# The self-poisoning exponent for etching with gaseous by-products

An etch reaction that releases by-product gases along with its volatile product works against itself. Each mole of product brings a fixed amount of by-product, and both drive the reaction backward. This feedback is called self-poisoning here. It follows from the equilibrium between gas and solid and requires no blocking of surface sites. We derive the equilibrium product pressure, show that it sets a ceiling on the amount of solid removed, and find how it responds to etchant pressure, temperature, by-product in the feed and etchant depletion.

## 1. The reaction and the premises

Balance the etch reaction so that it gives one mole of the volatile product:

$$
s\,\mathrm{M(s)} + a\,\mathrm{A(g)} \rightleftharpoons \mathrm{P(g)} + \sum_j b_j\,\mathrm{B}_j\mathrm{(g)} . \tag{1}
$$

Here M is the solid, A the etchant, P the volatile product and $\mathrm{B}_j$ the by-products. The coefficients $s$, $a$ and $b_j$ are positive and may be fractions. All reaction quantities, including the equilibrium constant, refer to this way of writing the reaction, that is, to one mole of P. Two combinations of the coefficients will recur:

$$
m = 1+\sum_j b_j , \qquad C = \prod_j b_j^{\,b_j} . \tag{2}
$$

The number $m$ counts the moles of gas formed per mole of P, with P itself included. Without by-products the sum is zero and the product is one, so $m=C=1$.

The derivation rests on five premises.

1. **One reaction.** Reaction (1) is the single reaction that takes place. It runs at a uniform temperature $T$ in a well-mixed gas volume $V$.
2. **Pure solid.** The solid is pure and remains present. Its activity is one, its chemical potential is taken as independent of pressure, and its consumption is taken to leave $V$ unchanged.
3. **Ideal gases.** The gases form an ideal mixture, so species $i$ with amount $n_i$ has the partial pressure $p_i=n_iRT/V$, where $R$ is the gas constant.
4. **No initial products.** The gas initially contains neither P nor any $\mathrm{B}_j$. These species enter through reaction (1) and stay in the gas volume; none condenses or is pumped away separately.
5. **Excess etchant.** The partial pressure of A stays at a fixed value $p$. This describes a supply that replaces the etchant as it is consumed, or the limit in which a vanishing fraction of a sealed charge reacts.

Section 7 relaxes premise 4, and Section 8 relaxes premise 5.

The standard pressure is $p^\circ$ = 100 kPa. A hat marks a pressure divided by it, $\hat p_i=p_i/p^\circ$, so that logarithms and fractional powers act on pure numbers.

## 2. The law of mass action

By premises 2 and 3, the chemical potentials of the gases and of the solid are

$$
\mu_i=\mu_i^\circ(T)+RT\ln\hat p_i , \qquad \mu_{\mathrm M}=\mu_{\mathrm M}^\circ(T) . \tag{3}
$$

Let $\xi$ be the extent of reaction, the number of moles of P formed. An advance $d\xi$ consumes $s\,d\xi$ of solid and $a\,d\xi$ of etchant, and it creates $d\xi$ of product and $b_j\,d\xi$ of each by-product. At fixed temperature and volume, the Helmholtz energy $F$ of the vessel and its etchant supply together changes by $dF=\sum_i\mu_i\,dn_i=\Delta_rG\,d\xi$, where

$$
\Delta_rG=\mu_{\mathrm P}+\sum_j b_j\mu_j-a\mu_{\mathrm A}-s\mu_{\mathrm M} . \tag{4}
$$

The index $j$ labels the by-product $\mathrm{B}_j$. Insert (3) into (4). The standard chemical potentials collect into the standard reaction Gibbs energy $\Delta_rG^\circ$, which defines the dimensionless equilibrium constant:

$$
K=\exp\!\left(-\frac{\Delta_rG^\circ}{RT}\right), \qquad \Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ . \tag{5}
$$

Here $\Delta_rH^\circ$ and $\Delta_rS^\circ$ are the standard reaction enthalpy and entropy. The logarithms collect into the reaction quotient $Q$:

$$
\Delta_rG=RT\ln\frac{Q}{K}, \qquad Q=\frac{\hat p_{\mathrm P}\prod_j\hat p_j^{\,b_j}}{\hat p_{\mathrm A}^{\,a}} . \tag{6}
$$

The solid does not appear in $Q$ because its activity is one. By the second law, $F$ cannot increase in a spontaneous change. Etching ($d\xi>0$) is therefore allowed when $Q<K$, deposition is allowed when $Q>K$, and equilibrium requires

$$
\hat p_{\mathrm P}\prod_j\hat p_j^{\,b_j}=K\,\hat p_{\mathrm A}^{\,a} . \tag{7}
$$

## 3. Stoichiometry ties the by-products to the product

Equation (7) is one condition on several unknown pressures. The material balance supplies the others. By premises 1 and 4, the amounts of product and by-products start at zero and grow through the same reaction, so

$$
n_{\mathrm P}=\xi , \qquad n_j=b_j\,\xi .
$$

All the gases share the same $V$ and $T$. Multiplying each amount by $RT/V$ gives

$$
p_{\mathrm P}=\frac{\xi RT}{V}, \qquad p_j=b_j\,p_{\mathrm P} . \tag{8}
$$

This relation holds at every stage of the reaction, before equilibrium as well as at it. The by-product pressures are therefore fixed once the product pressure is known.

## 4. The equilibrium product pressure

Substitute (8) into the left side of (7), and separate the numerical coefficients from the powers of the product pressure:

$$
\hat p_{\mathrm P}\prod_j\left(b_j\hat p_{\mathrm P}\right)^{b_j}
=\Big(\prod_j b_j^{\,b_j}\Big)\,\hat p_{\mathrm P}^{\,1+\sum_j b_j}
=C\,\hat p_{\mathrm P}^{\,m} . \tag{9}
$$

By premise 5, $\hat p_{\mathrm A}=\hat p$, so the equilibrium condition becomes $C\,\hat p_{\mathrm P}^{\,m}=K\hat p^{\,a}$. Its left side rises steadily from zero without bound as $\hat p_{\mathrm P}$ increases, and its right side is a positive constant. There is thus one positive solution. Call it $p_*$ and take the $m$-th root:

$$
\boxed{\;\frac{p_*}{p^\circ}=\left[\frac{K\,(p/p^\circ)^a}{\prod_j b_j^{\,b_j}}\right]^{1/\left(1+\sum_j b_j\right)}\;} \tag{10}
$$

The equilibrium pressure of each by-product is $b_jp_*$. The power $1/m$ is the **self-poisoning exponent**. It equals one when there is no by-product and is smaller than one when there is any.

An inert diluent does not appear in $Q$. At a fixed etchant partial pressure it leaves $p_*$ unchanged, so $p$ in (10) must be the partial pressure of the etchant and not the total pressure.

The result is also independent of the choice of standard pressure. By (7), replacing $p^\circ$ with another value $p^{\circ\prime}$ multiplies $K$ by $(p^\circ/p^{\circ\prime})^{m-a}$. Equation (10) can be written $p_*^{\,m}=K\,(p^\circ)^{m-a}p^a/C$, and the combination $K\,(p^\circ)^{m-a}$ is unchanged by the replacement. The pressures must be reduced with the same $p^\circ$ that defines $K$.

## 5. Why this pressure is a ceiling

Away from equilibrium, (9) still gives $Q=C\hat p_{\mathrm P}^{\,m}/\hat p^{\,a}$, while (10) gives $K=C\hat p_*^{\,m}/\hat p^{\,a}$. Their ratio is $(p_{\mathrm P}/p_*)^m$, and (6) becomes

$$
\Delta_rG=mRT\ln\frac{p_{\mathrm P}}{p_*} . \tag{11}
$$

Integrate $dF=\Delta_rG\,d\xi$ from the product-free state, using $d\xi=V\,dp_{\mathrm P}/RT$ from (8):

$$
F(p_{\mathrm P})-F(0)=mV\int_0^{p_{\mathrm P}}\ln\frac{p'}{p_*}\,dp'
=mVp_{\mathrm P}\left(\ln\frac{p_{\mathrm P}}{p_*}-1\right). \tag{12}
$$

This function falls for $p_{\mathrm P}<p_*$ and rises for $p_{\mathrm P}>p_*$. The equilibrium is therefore a stable minimum. A gas that starts without products cannot etch its way past $p_*$, because any further advance would raise $F$. Since $s$ moles of solid are consumed per mole of P, the amount of solid removed obeys

$$
n_{\mathrm{removed}}=s\,\xi\le\frac{s\,p_*V}{RT} . \tag{13}
$$

Suppose a process exposes the solid to successive fresh charges of gas, each of which meets the premises. Let $\dot V$ be the gas volume used per unit time, measured at the reaction temperature and pressure. Adding (13) over the charges shows that the mean molar removal rate is at most $s\,p_*\dot V/RT$. No rate law entered the argument, so this ceiling holds however fast the surface reaction is.

## 6. What the exponent does

Take the logarithm of (10):

$$
\ln\hat p_*=\frac{1}{m}\left(\ln K+a\ln\hat p-\ln C\right). \tag{14}
$$

Differentiating at fixed $p$, and then at fixed $K$, gives

$$
\frac{\partial\ln p_*}{\partial\ln K}=\frac1m , \qquad
\frac{\partial\ln p_*}{\partial\ln p}=\frac am . \tag{15}
$$

The van 't Hoff equation, $d\ln K/d(1/T)=-\Delta_rH^\circ/R$, then gives the temperature dependence at fixed etchant pressure:

$$
\frac{\partial\ln p_*}{\partial(1/T)}=-\frac{\Delta_rH^\circ}{mR} . \tag{16}
$$

A plot of $\ln p_*$ against $1/T$ thus yields an apparent enthalpy $\Delta_rH^\circ/m$. The sign is preserved: heating raises $p_*$ for an endothermic etch and lowers it for an exothermic one.

The reason for the division by $m$ is visible in (9). Raising the product pressure by some factor raises every by-product pressure by the same factor, so the left side of the mass-action law grows by the $m$-th power of that factor. To double $p_*$, one must multiply $K$ by $2^m$ or multiply the etchant pressure by $2^{m/a}$.

The exponents follow from the balanced equation, with no thermochemical data. In each line of the table, the reaction shown is taken as the single reaction of premise 1, with all species other than the etched solid gaseous.

| Reaction | $C$ | $1/m$ | $a/m$ |
|---|---|---|---|
| $\mathrm{Si+2\,Cl_2\rightleftharpoons SiCl_4}$ | 1 | 1 | 2 |
| $\mathrm{Si+3\,HCl\rightleftharpoons SiHCl_3+H_2}$ | 1 | 1/2 | 3/2 |
| $\mathrm{Si+4\,HCl\rightleftharpoons SiCl_4+2\,H_2}$ | 4 | 1/3 | 4/3 |
| $\mathrm{\tfrac13Si_3N_4+4\,HCl\rightleftharpoons SiCl_4+\tfrac23N_2+2\,H_2}$ | $4\,(2/3)^{2/3}$ | 3/11 | 12/11 |

## 7. By-product already in the feed

Now relax premise 4 for a reaction with one by-product, of coefficient $b$. Let the feed contain this by-product at a partial pressure $q$, but still no P. The material balance gives a by-product pressure $q+bp_{\mathrm P}$, and (7) becomes

$$
\hat p_{\mathrm P}\left(\hat q+b\,\hat p_{\mathrm P}\right)^b=K\hat p^{\,a} . \tag{17}
$$

By (10), the right side equals $b^b\hat p_*^{\,1+b}$. Divide by this quantity and define $z=p_{\mathrm P}/p_*$ and $r=q/(bp_*)$:

$$
z\,(z+r)^b=1 . \tag{18}
$$

The left side increases with $z$. It vanishes at $z=0$ and exceeds one at $z=1$ for any $r>0$. The root therefore lies below one: by-product in the feed lowers the equilibrium product pressure. The size of the effect is set by $r$, which compares $q$ with the by-product pressure $bp_*$ that the reaction would generate by itself. Because $z+r>r$, the root also satisfies $z<r^{-b}$.

To find the new exponent, take the logarithm of (17) and differentiate at fixed $p$ and $q$:

$$
d\ln p_{\mathrm P}+b\,\frac{b\,p_{\mathrm P}}{q+b\,p_{\mathrm P}}\,d\ln p_{\mathrm P}=d\ln K .
$$

Hence

$$
\frac{\partial\ln p_{\mathrm P}}{\partial\ln K}=\frac{1}{1+bf}, \qquad f=\frac{b\,p_{\mathrm P}}{q+b\,p_{\mathrm P}} . \tag{19}
$$

Here $f$ is the fraction of the by-product that the etch itself has made. With $q=0$ we have $f=1$ and recover $1/(1+b)$. As $q$ grows without bound, $f$ tends to zero and the exponent tends to one. A by-product imposed from outside thus suppresses the product pressure, while the reduced exponent comes from the part that the reaction generates.

## 8. How much etchant is an excess

Restore premise 4 and relax premise 5. Seal a charge of etchant in the fixed volume $V$ at an initial pressure $p$, with no resupply. Each mole of P now costs $a$ moles of etchant, so $p_{\mathrm A}=p-ap_{\mathrm P}$. Equations (7) and (9) give

$$
C\,\hat p_{\mathrm P}^{\,m}=K\left(\hat p-a\,\hat p_{\mathrm P}\right)^a . \tag{20}
$$

Let $p_*$ still denote the value of (10) at the initial pressure. Divide (20) by $C\hat p_*^{\,m}=K\hat p^{\,a}$, and define

$$
y=\frac{p_{\mathrm P}}{p_*}, \qquad \varepsilon=\frac{a\,p_*}{p} .
$$

The parameter $\varepsilon$ is the fraction of the charge that would be consumed if (10) applied unchanged. The equilibrium condition becomes

$$
y^m=(1-\varepsilon y)^a . \tag{21}
$$

As $y$ runs from zero to $1/\varepsilon$, the left side rises from zero and the right side falls from one to zero, so there is one root in this interval. At the root the right side is below one, which gives $y<1$. This in turn gives $1-\varepsilon y>1-\varepsilon$. For $\varepsilon<1$, inserting that inequality into (21) yields a bracket:

$$
(1-\varepsilon)^{a/m}<y<1 . \tag{22}
$$

Equation (10) therefore overestimates the product pressure of a sealed charge, and the ceiling (13) remains valid. Both ends of the bracket tend to one as $\varepsilon\to0$, which is the limit named in premise 5. Differentiating (21) at $\varepsilon=0$, $y=1$ gives $m\,dy/d\varepsilon=-a$, so the leading correction is

$$
y=1-\frac am\,\varepsilon+O(\varepsilon^2). \tag{23}
$$

To keep the product pressure within a chosen fraction $\delta$ of $p_*$, it suffices that the lower end of (22) be at least $1-\delta$:

$$
\varepsilon\le1-(1-\delta)^{m/a} . \tag{24}
$$

Finally, inserting (10) into the definition of $\varepsilon$ gives

$$
\varepsilon=a\left(\frac KC\right)^{1/m}\hat p^{\,a/m-1} . \tag{25}
$$

If the reaction increases the number of gas molecules ($a<m$), raising the pressure reduces $\varepsilon$. If it decreases that number ($a>m$), the limit of excess etchant is approached by lowering the pressure, because $p_*$ then falls faster than $p$.

## 9. Numerical illustration: silicon in HCl

Take a model system in which the single reaction is

$$
\mathrm{Si(s)+4\,HCl(g)\rightleftharpoons SiCl_4(g)+2\,H_2(g)} .
$$

Here $s=1$, $a=4$ and $b=2$, so $m=3$ and $C=4$. Equations (10) and (25) become

$$
p_*=p^\circ\left(\frac{K\hat p^{\,4}}{4}\right)^{1/3}, \qquad \varepsilon=\left(4^2K\hat p\right)^{1/3} . \tag{26}
$$

Assume the round, temperature-independent model parameters $\Delta_rH^\circ$ = −280 kJ/mol and $\Delta_rS^\circ$ = −160 J/(mol K). The results below belong to this model, with its assumed parameters and its single silicon-bearing gas.

**Base case.** Hold the HCl partial pressure at 1 Pa and the temperature at 1500 K. Equation (5) gives $\Delta_rG^\circ$ = −40 kJ/mol and $K$ = 24.7. From (26), the equilibrium SiCl₄ pressure is 0.0395 Pa, and by (8) the hydrogen pressure is 0.0791 Pa. Although $K$ exceeds one, the SiCl₄ pressure is less than a twentieth of the HCl pressure. With a silicon atomic mass of 28.085 amu, the ceiling (13) is 0.0890 mg of silicon per cubic metre of gas.

**Pressure and temperature.** Doubling the HCl pressure multiplies $p_*$ by $2^{4/3}$ = 2.52. Heating instead to 1600 K multiplies $K$ by 0.246, but it multiplies $p_*$ by the cube root of that factor, 0.626. The apparent enthalpy in (16) is −93.3 kJ/mol, one third of the assumed reaction enthalpy.

**Hydrogen in the feed.** Adding 1 Pa of hydrogen to the base case gives $r$ = 12.6. The root of (18) is $z$ = 0.00624, so the SiCl₄ pressure drops by more than a factor of one hundred, to 2.47 × 10⁻⁴ Pa. The etch now makes a fraction $f$ = 4.93 × 10⁻⁴ of the hydrogen, and the exponent (19) rises from 1/3 to 0.999.

**Sealed charge.** If the base-case HCl is sealed in and not replaced, $\varepsilon$ = 0.158. The bracket (22) places $y$ between 0.795 and 1. Solving (21), which here reads $y^3=(1-\varepsilon y)^4$, gives $y$ = 0.829 and a SiCl₄ pressure of 0.0328 Pa. For (26) to describe a sealed charge to within 5% of $p_*$, condition (24) asks for $\varepsilon$ of at most 0.0377. At 1500 K the model meets this condition for initial HCl pressures up to $p^\circ\varepsilon^3/(4^2K)$ = 0.0136 Pa.

The ceiling $p_*$ is a straight line of slope 4/3 in the logarithmic plot of SiCl₄ pressure against HCl pressure at 1500 K, and the two departures from it lie below it at opposite ends. With 1 Pa of hydrogen in the feed, the root of (18) follows the line at high pressure but steepens toward slope 4 below about 6.7 Pa, where $r=1$. The sealed charge of (21), plotted against its initial pressure, stays close to the line at low pressure and falls away as $\varepsilon$ grows with $p$.

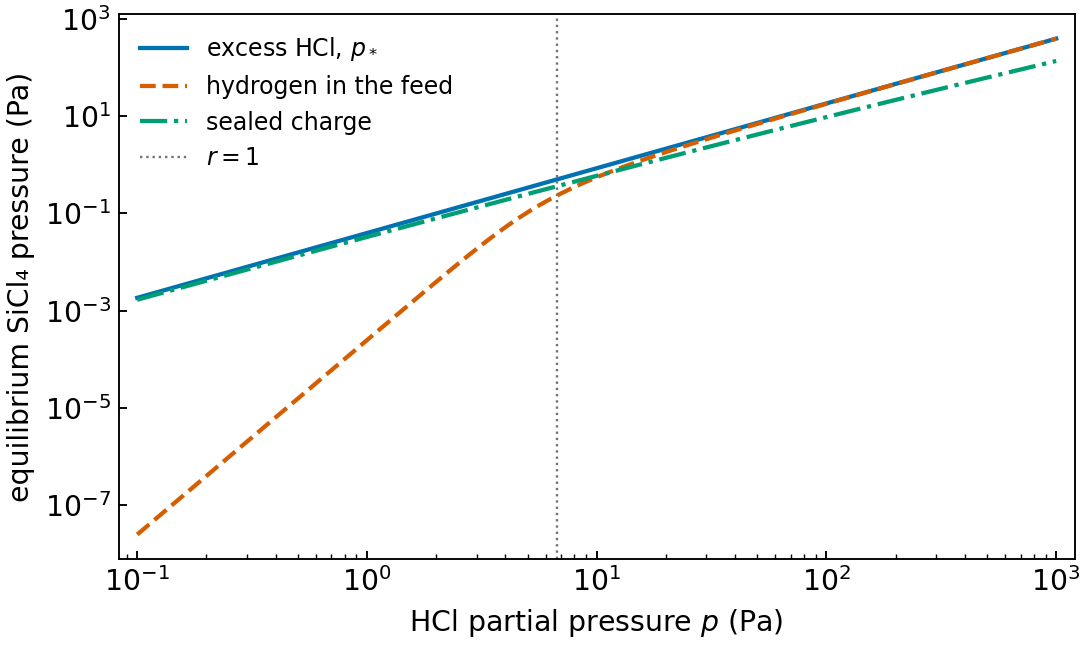

